# Why does a row of like-signed screw dislocations emit steps with mean spacing $(4\pi r_c+2S)/N$?

**Question.** I am modelling growth on a relaxed SiGe film at low supersaturation. A straight row of $N$ screw dislocations of the same sign ends on the surface, evenly spaced, with a distance $S$ between the first and the last. With $r_c$ the critical radius of a surface island, I have been told that the row emits steps with mean spacing

$$\lambda_N=\frac{4\pi r_c+2S}{N},$$

and that its growth activity relative to one dislocation is $N/[1+S/(2\pi r_c)]$, provided that neighbours are closer than about $2\pi r_c$. How do the two terms in the numerator arise, and where does the condition on the neighbours come from? My example has 6 dislocations, 100 nm apart, at 900 K and a supersaturation of 0.002.

---

**Answer.** The steps turn around the row as a whole. One lap consists of the two sides of the row, which give $2S$, and two half turns at its ends, which together give the $4\pi r_c$ of a single spiral. During one lap $N$ steps leave the row. The condition on the neighbours follows from comparing the full row with its shorter parts.

## Premises and conventions

1. The film is treated as a uniform material with one chemical potential per atom. The step free energy per length, $\beta$, is the same for all step directions. The surface area per atom in a layer one step high is $a$.
2. Each dislocation has a Burgers vector component $h$ along the surface normal, with the same sign for all. One step of height $h$ therefore ends at each of them.
3. The adatoms are dilute and ideal. Their density is $n=(1+\sigma)n_0$ on all terraces, where $n_0$ is the density in equilibrium with a straight step. The supersaturation $\sigma>0$ is small, and it is the same for every step pattern compared.
4. A step advances at a speed proportional to $n-n_{\rm eq}$, where $n_{\rm eq}$ is the density in equilibrium with the step at that place. A straight step has speed $v_\infty$, whatever its distance from other steps.
5. The radius of curvature $\rho$ is positive where the step bulges towards the lower terrace.
6. The *activity* $\varepsilon$ is the number of steps passing a distant fixed point per unit time, divided by the same number for a single dislocation.

Two approximations enter below, and each is stated where it is used.

## Step 1: the critical radius and the speed of a curved step

A circular island of radius $r$ contains $\pi r^2/a$ atoms. Its formation changes the free energy by

$$\Delta G(r)=2\pi r\beta-\frac{\pi r^2}{a}\Delta\mu,\qquad \Delta\mu=k_BT\ln(1+\sigma).$$

The expression for $\Delta\mu$ is that of ideal adatoms. Setting $d\Delta G/dr=0$ gives

$$r_c=\frac{\beta a}{k_BT\ln(1+\sigma)} .$$

Adding one atom to a step with radius of curvature $\rho$ raises the step free energy by

$$\frac{d(2\pi\rho\beta)}{d(\pi\rho^2/a)}=\frac{\beta a}{\rho}.$$

The adatoms in equilibrium with this step need a chemical potential higher by the same amount, so

$$n_{\rm eq}(\rho)=n_0\exp\!\left(\frac{\beta a}{k_BT\rho}\right)=n_0(1+\sigma)^{r_c/\rho}.$$

By premise 4, the speed relative to that of a straight step is

$$\frac{v(\rho)}{v_\infty}=\frac{(1+\sigma)-(1+\sigma)^{r_c/\rho}}{\sigma}\;\longrightarrow\;1-\frac{r_c}{\rho}\qquad(\sigma\to0,\ r_c/\rho\ \text{fixed}).$$

The limit follows from $(1+\sigma)^q=1+q\sigma+O(\sigma^2)$. A step with $\rho=r_c$ stands still.

## Step 2: one dislocation

The end of the step is fixed at the dislocation, so the speed vanishes there and $\rho=r_c$ at the centre. The step winds up into a spiral that turns steadily.

**First approximation.** The spiral is taken to be Archimedean, $r=A\theta$, with $A$ chosen to give the required curvature at the centre.

In polar coordinates the curvature is

$$\frac1\rho=\frac{r^2+2r'^2-rr''}{(r^2+r'^2)^{3/2}}=\frac{2+\theta^2}{A(1+\theta^2)^{3/2}},$$

where primes denote derivatives with respect to $\theta$. At $\theta=0$ this equals $2/A$. Equating it to $1/r_c$ gives $A=2r_c$. Successive turns differ by $2\pi$ in $\theta$, so their radial spacing is

$$\lambda_1=2\pi A=4\pi r_c .$$

Far from the centre the curvature tends to zero and the normal of the step tends to the radial direction. The turning spiral $r=A(\theta+\omega t)$ moves outwards at the speed $A\omega$, which must equal $v_\infty$ there. Hence

$$\omega=\frac{v_\infty}{2r_c},\qquad T_1=\frac{2\pi}{\omega}=\frac{4\pi r_c}{v_\infty}.$$

A half turn takes $2\pi r_c/v_\infty$.

## Step 3: a step turning around a core of any convex shape

To pass from a point to a row, consider a step that moves at the constant normal speed $v_\infty$ outside a convex core. Let the boundary of the core have perimeter $P$, and let $\mathbf c(s)$ be its points as a function of arc length $s$, with $\mathbf c(s+P)=\mathbf c(s)$. The unit tangent is $\boldsymbol\tau=d\mathbf c/ds$. Take the curve

$$\mathbf x(s,t)=\mathbf c(s)+(v_\infty t-s)\,\boldsymbol\tau(s),\qquad s\le v_\infty t .$$

With $d\boldsymbol\tau/ds=\kappa\,\mathbf n$, where $\kappa$ is the curvature of the boundary and $\mathbf n$ its unit normal, the derivatives are

$$\frac{\partial\mathbf x}{\partial s}=\boldsymbol\tau-\boldsymbol\tau+(v_\infty t-s)\kappa\,\mathbf n=(v_\infty t-s)\kappa\,\mathbf n,\qquad
\frac{\partial\mathbf x}{\partial t}=v_\infty\boldsymbol\tau .$$

The first derivative is tangent to the step, and the second is perpendicular to it. The curve therefore advances along its normal at speed $v_\infty$, as required.

If part of the boundary is straight, $\kappa=0$ there and $\partial\mathbf x/\partial s=0$. That part of the boundary maps to a single point of the step, and the curve stays continuous.

Two facts follow:

- The inner end of the step, at $s=v_\infty t$, runs along the boundary at speed $v_\infty$. One lap takes $P/v_\infty$.
- The values $s$ and $s-P$ belong to the same tangent ray. Their points on the step lie at distances $v_\infty t-s$ and $v_\infty t-s+P$ along that ray. Since the ray is perpendicular to the step, successive turns are a distance $P$ apart.

For one dislocation, let the core be a disc of radius $b$. Its perimeter is $2\pi b$, and it reproduces the spacing and the period of step 2 if

$$2\pi b=4\pi r_c,\qquad b=2r_c .$$

## Step 4: the core of the row

**Second approximation.** The slowing of steps by curvature is represented by a core made of all points within $b=2r_c$ of the line joining the first and last dislocation. Outside this core the steps move at $v_\infty$.

The boundary consists of two straight sides of length $S$ and two half circles of radius $2r_c$. Its perimeter is

$$P=2S+2\pi(2r_c)=4\pi r_c+2S .$$

For $S=0$ this returns the core of a single dislocation.

Next, count the steps. A closed path around the row encloses a total normal Burgers component $Nh$, so the height changes by $Nh$ along it. In the steady pattern considered here, all steps crossed on this path have the same sense. Each contributes $h$, so there are $N$ of them.

The pattern outside the core thus consists of $N$ curves of the kind found in step 3. Their inner ends follow one another around the boundary with gaps $g_1,\dots,g_N$, and

$$g_1+g_2+\dots+g_N=P .$$

All inner ends move at $v_\infty$, so the gaps are constant in time. Along a tangent ray the same gaps appear as the distances between neighbouring steps. Their mean is $P/N$, whether or not the gaps are equal:

$$\boxed{\lambda_N=\frac{4\pi r_c+2S}{N}}$$

## Step 5: the activity

Steps of mean spacing $\lambda$ moving at $v_\infty$ pass a distant point at the mean rate $v_\infty/\lambda$. The speed is the same for the row and for the single dislocation, so it cancels:

$$\boxed{\varepsilon_N=\frac{\lambda_1}{\lambda_N}=\frac{4\pi r_c\,N}{4\pi r_c+2S}=\frac{N}{1+S/(2\pi r_c)}}$$

For $S\to0$ the activity tends to $N$. For $S>0$ it is smaller than $N$, because each lap is longer.

## Step 6: the condition on the neighbours

Part of the row could also act as a source by itself. To see which source prevails, let two sources $a$ and $b$ send steps towards each other, with spacings $\lambda_a$ and $\lambda_b$. The steps annihilate in pairs where they meet. If the meeting line moves towards $b$ at speed $w$, equal numbers must arrive from both sides:

$$\frac{v_\infty-w}{\lambda_a}=\frac{v_\infty+w}{\lambda_b}
\quad\Longrightarrow\quad
w=v_\infty\frac{\lambda_b-\lambda_a}{\lambda_a+\lambda_b}.$$

The source with the smaller spacing gains ground. I therefore take as a further premise that the row adopts the pattern with the smallest mean spacing, that is, the highest activity.

For neighbours a distance $d$ apart, $S=(N-1)d$. With $u=d/(2\pi r_c)$,

$$\varepsilon_N=\frac{N}{1+(N-1)u}.$$

Adding one more dislocation at the end of the row changes this by

$$\varepsilon_{N+1}-\varepsilon_N=\frac{(N+1)[1+(N-1)u]-N(1+Nu)}{(1+Nu)[1+(N-1)u]}=\frac{1-u}{(1+Nu)[1+(N-1)u]} .$$

The sign is that of $1-u$, which gives two cases:

- **$d<2\pi r_c$:** every added dislocation raises the activity. The full row is more active than any shorter part of it, and the boxed results apply.
- **$d>2\pi r_c$:** every added dislocation would lower the value of the formula. The highest activity is then that of one dislocation, $\varepsilon=1$.

The even spacing matters for this conclusion. Take three dislocations, two of them practically coincident and the third at a distance $2\pi r_c u$. The pair alone has activity 2, and all three together have $3/(1+u)$. For $1/2<u<1$ the pair is the more active source, although all neighbours are closer than $2\pi r_c$. In an uneven row, the full row has to be compared with each group of consecutive dislocations.

A long, evenly spaced row has a simple limit. At fixed $d<2\pi r_c$,

$$\lambda_N=\frac{4\pi r_c+2(N-1)d}{N}\longrightarrow 2d,\qquad
\varepsilon_N\longrightarrow\frac{2\pi r_c}{d}\qquad(N\to\infty).$$

Lengthening the row then no longer changes the step spacing, since each new dislocation adds one step and a length $2d$ to the lap.

The plot below shows the formula for $\varepsilon_N$ against $d/(2\pi r_c)$ for evenly spaced rows with fixed $N$, together with the limit of a long row. All curves cross at $d=2\pi r_c$, where they equal the activity of one dislocation. To the left of the crossing longer rows are more active, while to the right the formula falls below 1 and a single dislocation is the more active source.

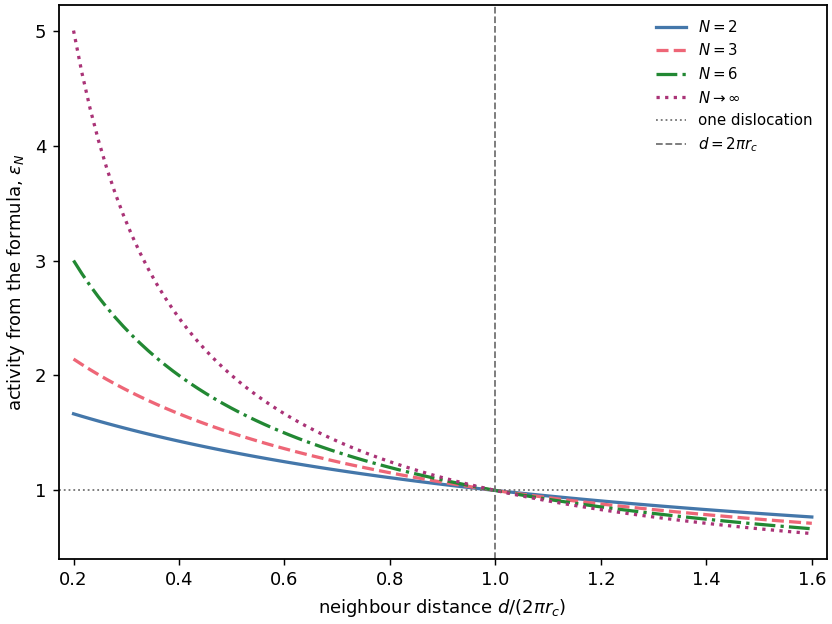

## Your example in numbers

For a model SiGe film I assume a step free energy $\beta$ of 0.1 eV/nm, an area per atom $a$ of 0.07 nm² and a step height $h$ of 0.27 nm. The results below are those of this model film.

At 900 K and $\sigma=$ 0.002, the formula of step 1 gives a critical radius of 45.2 nm. The limiting neighbour distance $2\pi r_c$ is 284 nm. Your distance of 100 nm is smaller, so the full row acts as the source. Its length is $S=(N-1)d=$ 500 nm.

| Quantity | One dislocation | Row of 6 |
|---|---|---|
| Length of one lap | 568 nm | 1570 nm |
| Mean step spacing | 568 nm | 261 nm |
| Activity | 1 | 2.17 |
| Mean surface slope, $h/\lambda$ | 4.76 × 10⁻⁴ | 0.00103 |

The row of 6 dislocations is thus 2.17 times as active as a single one, and the growth hillock around it is steeper by the same factor.